\section*{Doping--barrier equivalence: Ti on p-type Si$_{0.5}$Ge$_{0.5}$}

\subsection*{Problem}

A Ti contact lies on p-type Si$_{0.5}$Ge$_{0.5}$ with an active acceptor density $N = 5.0 \times 10^{20}\,\mathrm{cm^{-3}}$. Holes cross the interface by field emission, that is, by tunnelling through the Schottky barrier at the Fermi level. We describe the contact by a model with the following assumed parameters, so the numerical results belong to the model and not to the material.

\begin{center}
\begin{tabular}{ll}
Assumed parameter & Value \\
\hline
Barrier height for holes, $\phi_B$ & $0.5\,\mathrm{eV}$ \\
Hole effective mass, $m$ & $0.3\,m_0$ \\
Relative permittivity, $\varepsilon_r$ & $14$ \\
Resistivity prefactor, $\rho_0$ & $3.0 \times 10^{-10}\,\Omega\,\mathrm{cm^2}$ \\
\end{tabular}
\end{center}

Formulas are in SI units. The elementary charge is $q>0$, the free-electron mass is $m_0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $\phi_B$ is an energy. The model rests on four premises.

\begin{enumerate}
\item The semiconductor fills $x>0$, and its ionised acceptors form a uniform, continuous charge. The layer $0<x<W$ contains no holes, and the region beyond it is neutral. This space charge alone shapes the barrier, with no image potential, and $\phi_B$ is independent of $N$.
\item The holes occupy one isotropic parabolic band, whose mass $m$ also governs the decay of the wave function under the barrier.
\item In the neutral region the Fermi level is placed at the valence-band edge.
\item The tunnelling probability is taken in the WKB form $e^{-S}$, evaluated at zero bias for a hole at the Fermi level moving normal to the interface. The contact resistivity is $\rho_c=\rho_0e^{S}$, with the same $\rho_0$ for all contacts compared.
\end{enumerate}

\begin{description}
\item[(a)] Derive the exponent $S$. Evaluate $W$, $S$ and $\rho_c$.
\item[(b)] Find the condition for two contacts to have equal exponents. What doping, at the original barrier, lowers $\rho_c$ as much as halving the barrier does at the original doping?
\item[(c)] A second model alloy has the assumed values $\phi_B'=0.3\,\mathrm{eV}$, $m'=0.2\,m_0$ and $\varepsilon_r'=16$. What doping gives it the resistivity found in (a)?
\item[(d)] Replace premise 3 by filling the band with $N$ holes per unit volume at zero temperature. What doping factor now lowers the exponent as much as halving the barrier?
\end{description}

\subsection*{Solution}

\subsubsection*{(a) The tunnelling exponent}

Let $U(x)=E_F-E_v(x)$, where $E_F$ is the Fermi level and $E_v$ the valence-band edge on the electron energy scale. Then $U$ is the potential energy of a hole measured from the Fermi level, and $U(0)=\phi_B$. The depleted layer has charge density $-qN$, so Poisson's equation gives $U''=q^2N/\varepsilon$. The field vanishes at $x=W$, and premise 3 sets $U(W)=0$. Integrating twice,
\begin{equation}
U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2,
\qquad
W=\sqrt{\frac{2\varepsilon\phi_B}{q^2N}} .
\label{eq:barrier}
\end{equation}
A hole at the Fermi level has the decay constant $\kappa=\sqrt{2mU}/\hbar$, which by \eqref{eq:barrier} is linear in $W-x$. The WKB exponent is therefore
\begin{equation}
S=2\int_0^W\kappa\,dx
=\frac{2q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\int_0^W(W-x)\,dx
=\frac{q}{\hbar}\sqrt{\frac{mN}{\varepsilon}}\;W^2 .
\end{equation}
Inserting $W^2$ from \eqref{eq:barrier} gives
\begin{equation}
S=\frac{\phi_B}{E_{00}},
\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .
\label{eq:S}
\end{equation}

In SI units the data are
\begin{align*}
N&=5.00 \times 10^{26}\,\mathrm{m^{-3}}, & m&=2.73 \times 10^{-31}\,\mathrm{kg},\\
\varepsilon&=1.24 \times 10^{-10}\,\mathrm{F\,m^{-1}}, & \phi_B&=8.01 \times 10^{-20}\,\mathrm{J},\\
q&=1.60 \times 10^{-19}\,\mathrm{C}, & \hbar&=1.05 \times 10^{-34}\,\mathrm{J\,s}.
\end{align*}
Since $1\,\mathrm{F}=1\,\mathrm{C^2\,J^{-1}}$, the combination $q^2N/(m\varepsilon)$ has the unit $\mathrm{J\,kg^{-1}\,m^{-2}}=\mathrm{s^{-2}}$. Its square root is $6.16 \times 10^{14}\,\mathrm{s^{-1}}$, so
\begin{align}
E_{00}&=\tfrac12\,(1.05 \times 10^{-34}\,\mathrm{J\,s})\,(6.16 \times 10^{14}\,\mathrm{s^{-1}})\nonumber\\
&=3.25 \times 10^{-20}\,\mathrm{J}=0.203\,\mathrm{eV}.
\end{align}
Equations \eqref{eq:barrier} and \eqref{eq:S}, with premise 4, then give
\begin{align}
W&=1.24\,\mathrm{nm},\\
S&=(0.5\,\mathrm{eV})/(0.203\,\mathrm{eV})=2.47,\\
\rho_c&=(3.0 \times 10^{-10}\,\Omega\,\mathrm{cm^2})\times 11.8=3.54 \times 10^{-9}\,\Omega\,\mathrm{cm^2}.
\end{align}

\subsubsection*{(b) Trading doping against barrier height}

Squaring \eqref{eq:S} gives
\begin{equation}
S^2=\frac{4}{q^2\hbar^2}\,\frac{m\varepsilon\phi_B^2}{N}.
\end{equation}
Equal exponents thus require $N\propto m\varepsilon\phi_B^2$. For two contacts, one unprimed and one primed, the condition reads
\begin{equation}
\frac{N'}{N}=\frac{m'}{m}\,\frac{\varepsilon'}{\varepsilon}\left(\frac{\phi_B'}{\phi_B}\right)^2 .
\label{eq:equiv}
\end{equation}
Because they share $\rho_0$, contacts that obey \eqref{eq:equiv} also have equal resistivities.

At fixed $m$ and $\varepsilon$, the pairs $(\phi_B/2,\,N)$ and $(\phi_B,\,4N)$ have the same ratio $\phi_B^2/N$. \textbf{Under premises 1--4, halving the barrier is worth a fourfold increase in active doping.} The required density is $4N=2.0 \times 10^{21}\,\mathrm{cm^{-3}}$.

\begin{center}
\begin{tabular}{lccc}
 & Original & Half barrier & Fourfold doping \\
\hline
$\phi_B$ (eV) & $0.50$ & $0.25$ & $0.50$ \\
$N$ (cm$^{-3}$) & $5.0 \times 10^{20}$ & $5.0 \times 10^{20}$ & $2.0 \times 10^{21}$ \\
$W$ (nm) & $1.24$ & $0.880$ & $0.622$ \\
$E_{00}$ (eV) & $0.203$ & $0.203$ & $0.405$ \\
$S$ & $2.47$ & $1.23$ & $1.23$ \\
$\rho_c$ ($\Omega\,\mathrm{cm^2}$) & $3.54 \times 10^{-9}$ & $1.03 \times 10^{-9}$ & $1.03 \times 10^{-9}$ \\
\end{tabular}
\end{center}

The two modified barriers have different widths but the same exponent, because the linear decay constant makes $S=\kappa(0)W$. Halving $\phi_B$ divides both $\kappa(0)$ and $W$ by $\sqrt2$, whereas quadrupling $N$ leaves $\kappa(0)$ unchanged and halves $W$. Either change divides $\rho_c$ by $e^{S/2}=3.44$, where $S$ is the original exponent.

\subsubsection*{(c) Changing the alloy}

The mass, permittivity and squared barrier ratios enter \eqref{eq:equiv} in that order:
\begin{align}
N'&=(5.0 \times 10^{20}\,\mathrm{cm^{-3}})\times 0.667\times 1.14\times 0.360\nonumber\\
&=1.37 \times 10^{20}\,\mathrm{cm^{-3}}.
\end{align}
The larger permittivity raises the required doping, but the smaller mass and the lower barrier outweigh it. The second model alloy reaches the same resistivity with $27.4\,\%$ of the original doping.

\subsubsection*{(d) A filled valence band}

With two spin states per wave vector, the holes fill the band to the Fermi energy
\begin{equation}
\mu=\frac{\hbar^2}{2m}\,(3\pi^2N)^{2/3}=0.766\,\mathrm{eV}.
\end{equation}
Now $U(W)=-\mu$, so $U+\mu=q^2N(W-x)^2/(2\varepsilon)$, with $W$ set by the total band bending $\phi_B+\mu$. The slope has the magnitude $|dU/dx|=q\sqrt{2N(U+\mu)/\varepsilon}$, and the forbidden region extends from $U=\phi_B$ to $U=0$. Changing the integration variable from $x$ to $U$ gives the new exponent,
\begin{equation}
S_\mu=\frac{1}{E_{00}}\int_0^{\phi_B}\sqrt{\frac{U}{U+\mu}}\,dU
=\frac{\phi_B}{E_{00}}\,g(r),
\qquad r=\frac{\mu}{\phi_B},
\label{eq:Smu}
\end{equation}
where, with $s=U/\phi_B$,
\begin{equation}
g(r)=\int_0^1\sqrt{\frac{s}{s+r}}\,ds
=\sqrt{1+r}-r\,\operatorname{arsinh}\frac{1}{\sqrt r}.
\label{eq:g}
\end{equation}
The integral gives $g(0)=1$, which recovers \eqref{eq:S}. For the original contact $r=1.53$ and $S_\mu=1.13$; halving the barrier lowers $S_\mu$ to $0.431$.

Halving $\phi_B$ doubles $r$. Multiplying $N$ by a factor $f$ instead multiplies $E_{00}$ by $\sqrt f$ and $r$ by $f^{2/3}$. The two exponents are equal when
\begin{equation}
\frac{g(f^{2/3}r)}{\sqrt f}=\frac{g(2r)}{2}.
\end{equation}
The numerical root is $f=3.53$, which corresponds to a doping of $1.76 \times 10^{21}\,\mathrm{cm^{-3}}$.

To bound $f$ for any $r>0$, define $\eta=-d\ln g/d\ln r$. Differentiating under the integral in \eqref{eq:g} shows that $\eta$ is the average of $r/[2(s+r)]$ with the positive weight $\sqrt{s/(s+r)}$, so $0<\eta<1/2$. At fixed $m$ and $\varepsilon$, equation \eqref{eq:Smu} gives
\begin{equation}
d\ln S_\mu=(1+\eta)\,d\ln\phi_B-\left(\frac12+\frac{2\eta}{3}\right)d\ln N .
\end{equation}
Along a curve of constant exponent, therefore,
\begin{equation}
\frac{d\ln N}{d\ln\phi_B}=\frac{6(1+\eta)}{3+4\eta},
\end{equation}
which falls monotonically from $2$ at $\eta=0$ to $9/5$ at $\eta=1/2$. Integrating along this curve from $\phi_B/2$ to $\phi_B$ yields $2^{9/5}<f<4$. With the band filled, halving the barrier lowers the exponent as much as raising the active doping by a factor between $3.48$ and $4$, and the factor of four found in (b) is the limit $\mu/\phi_B\to0$.

The doping factor $f$ that lowers the exponent as much as halving the barrier is plotted against the ratio $r=\mu/\phi_B$ of the starting contact, with $m$ and $\varepsilon$ held fixed. It falls from $4$ at small $r$ towards $2^{9/5}$ at large $r$. The original contact, with $r=1.53$ and $f=3.53$, already lies close to the lower bound.

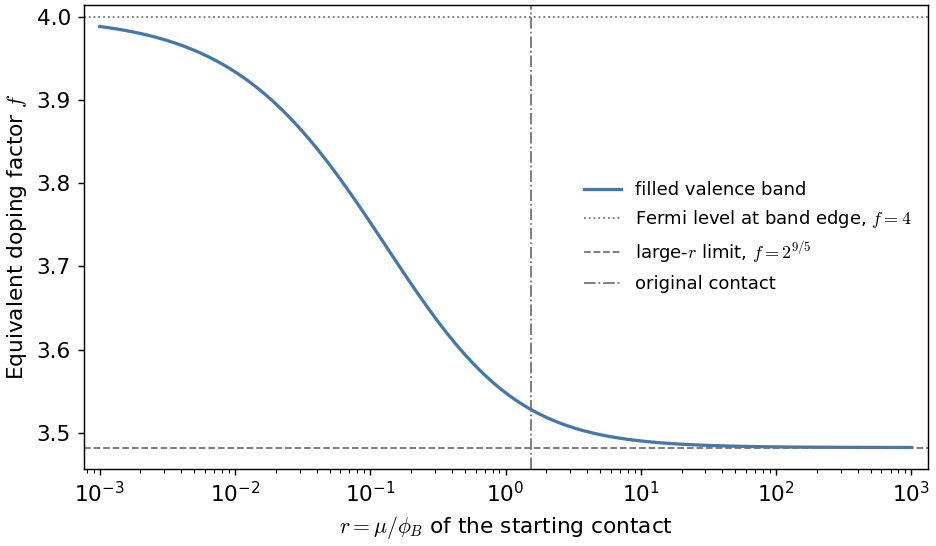

